# When the long edges of a 6j symbol are not infinitely long

A 6j symbol with three large entries turns into a 3j symbol. The assumption examined here is that the large entries are infinitely large compared with the small ones. Dropping it gives a correction of relative order $1/R$, which splits levels that the limit leaves degenerate.

## Where the assumption enters

Let $R$ be a positive integer and let $a,b,c,d,e,f$ be fixed integers or half-integers that satisfy the triangle rules of

$$S=\begin{Bmatrix}a&b&c\\ d+R&e+R&f+R\end{Bmatrix}.$$

Put $\sigma=a+b+c$. Racah's formula, with the summation index written as $2R+s$, gives

$$S=N\,\sqrt{P_aP_bP_c}\,\sum_s w_s\,\frac{(2R+s+1)!}{(2R+s-\sigma)!},\qquad P_a=\frac{(2R+e+f-a)!}{(2R+e+f+a+1)!}.$$

$P_b$ has $b$ and $d+f$ in place of $a$ and $e+f$; $P_c$ has $c$ and $d+e$. The weight $w_s$ is $(-1)^s$ divided by

$$(s-a-e-f)!\,(s-b-d-f)!\,(s-c-d-e)!\,(a+b+d+e-s)!\,(b+c+e+f-s)!\,(a+c+d+f-s)!$$

Terms with a negative factorial argument are absent. The positive factor $N$ collects the remaining factorials and does not contain $R$.

The assumption enters when each factorial ratio is replaced by a power of $2R$. The sum supplies $(2R)^{\sigma+1}$ and the square root supplies $(2R)^{-\sigma-3/2}$, which leaves $(2R)^{-1/2}$. What remains, $N\sum_s w_s$, is the standard sum for a 3j symbol, up to a sign:

$$S\to\frac{(-1)^{\sigma+2(d+e+f)}}{\sqrt{2R}}\begin{pmatrix}a&b&c\\ e-f&f-d&d-e\end{pmatrix}.$$

The same assumption has a geometric form. In the classically allowed region, the Ponzano–Regge amplitude for large spins is $1/\sqrt{12\pi V}$, with $V$ the volume of the tetrahedron built from the six entries. When its three long edges become parallel, $V=RA/3$, where $A$ is the area of the small triangle projected along them. The amplitude becomes $(2R)^{-1/2}$ times $1/\sqrt{2\pi A}$, the 3j amplitude.

## The first correction

For integers $p>r$, a factorial ratio is a product of $p-r$ factors:

$$\frac{(2R+p)!}{(2R+r)!}=\prod_{i=r+1}^{p}(2R+i)=(2R)^{p-r}\left[1+\frac{(p-r)(p+r+1)}{4R}+O(R^{-2})\right].$$

Apply this to the ratio in the sum, and to $P_a,P_b,P_c$ with the power $-1/2$. Each term of the sum is then multiplied by $1+q_s/(4R)$, where

$$q_s=(\sigma+1)(2s+2-\sigma)-(2a+1)(e+f+1)-(2b+1)(d+f+1)-(2c+1)(d+e+1).$$

If the 3j symbol is not zero, the limit is therefore multiplied by

$$1+\frac{\langle q\rangle}{4R}+O(R^{-2}),\qquad \langle q\rangle=\frac{\sum_s w_sq_s}{\sum_s w_s}.$$

## Size in a Rydberg atom of a process plasma

Take a model atom in a deposition plasma: an ion core with assumed angular momentum $j=3/2$ and an outer electron with assumed $l=$ 20. The electron's spin is left out. The two couple to $K=l+m$, with $m=-3/2,\dots,3/2$. A quadrupole interaction, taken to first order within fixed $j$ and $l$, gives

$$E_K=G\,(-1)^{j+l+K}\begin{Bmatrix}j&j&2\\ l&l&K\end{Bmatrix},$$

where $G$ does not depend on $K$.

Here $R=l$, $d=e=0$ and $f=m$, so that $q_s=6(2s-3)-8(m+1)-5$. Only $s=2$ and $s=3$ can contribute. Energies are in units of $\varepsilon=G/(2\sqrt5\,\sqrt{2l})$.

| $m$ | $w_2$ | $w_3$ | $\langle q\rangle$ | Limit | With first correction | Full 6j symbol |
|---|---|---|---|---|---|---|
| 3/2 | 0 | −1/4 | −7 | 1 | 0.912 | 0.918 |
| 1/2 | 1/4 | −1 | 5 | −1 | -1.062 | -1.056 |
| −1/2 | 1 | −1/4 | −7 | −1 | -0.912 | -0.911 |
| −3/2 | 1/4 | 0 | 5 | 1 | 1.062 | 1.063 |

In the limit, $m$ and $-m$ have the same energy, and the two pairs lie $2\varepsilon$ apart. The correction splits each pair by $3\varepsilon/l$. As a fraction of the distance between the pairs, the splitting is

$$\frac{3\varepsilon/l}{2\varepsilon}=\frac{3}{2l}.$$

For the model atom this is 7.50 percent. The full 6j symbols give 7.33 percent for the upper pair (taking $\varepsilon>0$), measured against the distance between the pair centres.

The energy $E_K$, in units of the $l$-dependent $\varepsilon$, is plotted against $l$ for fixed $j=3/2$, with the first correction as curves and the full 6j symbols as points at selected integer $l$. Each pair closes towards its degenerate limit as $l$ grows, and the points move onto the curves. At the smallest $l$ shown the splitting is large, and the first correction visibly misses the full values for $m=3/2$ and $m=1/2$.

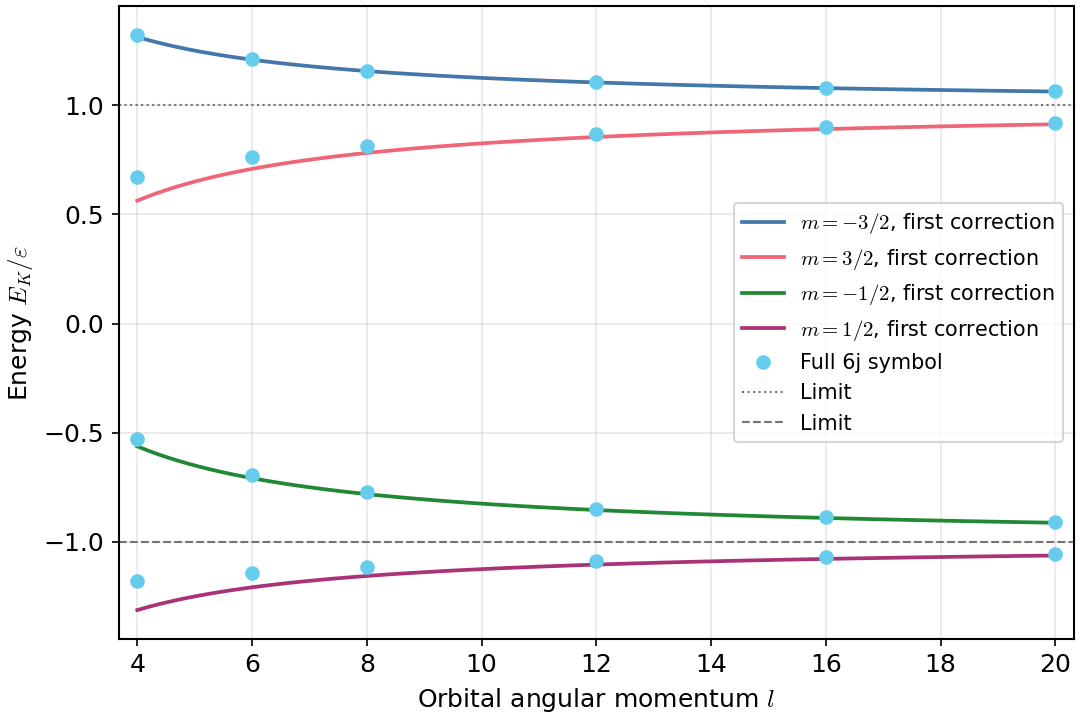

The values of $\langle q\rangle$ are $-1\pm6$. The common part $-1$ is absorbed by writing $2l+1$ for $2l$ in the prefactor, since $(2l+1)^{-1/2}=(2l)^{-1/2}[1-1/(4l)+O(l^{-2})]$. The part $\pm6$ changes sign with $m$, so no common prefactor can absorb it: it is the source of the splitting.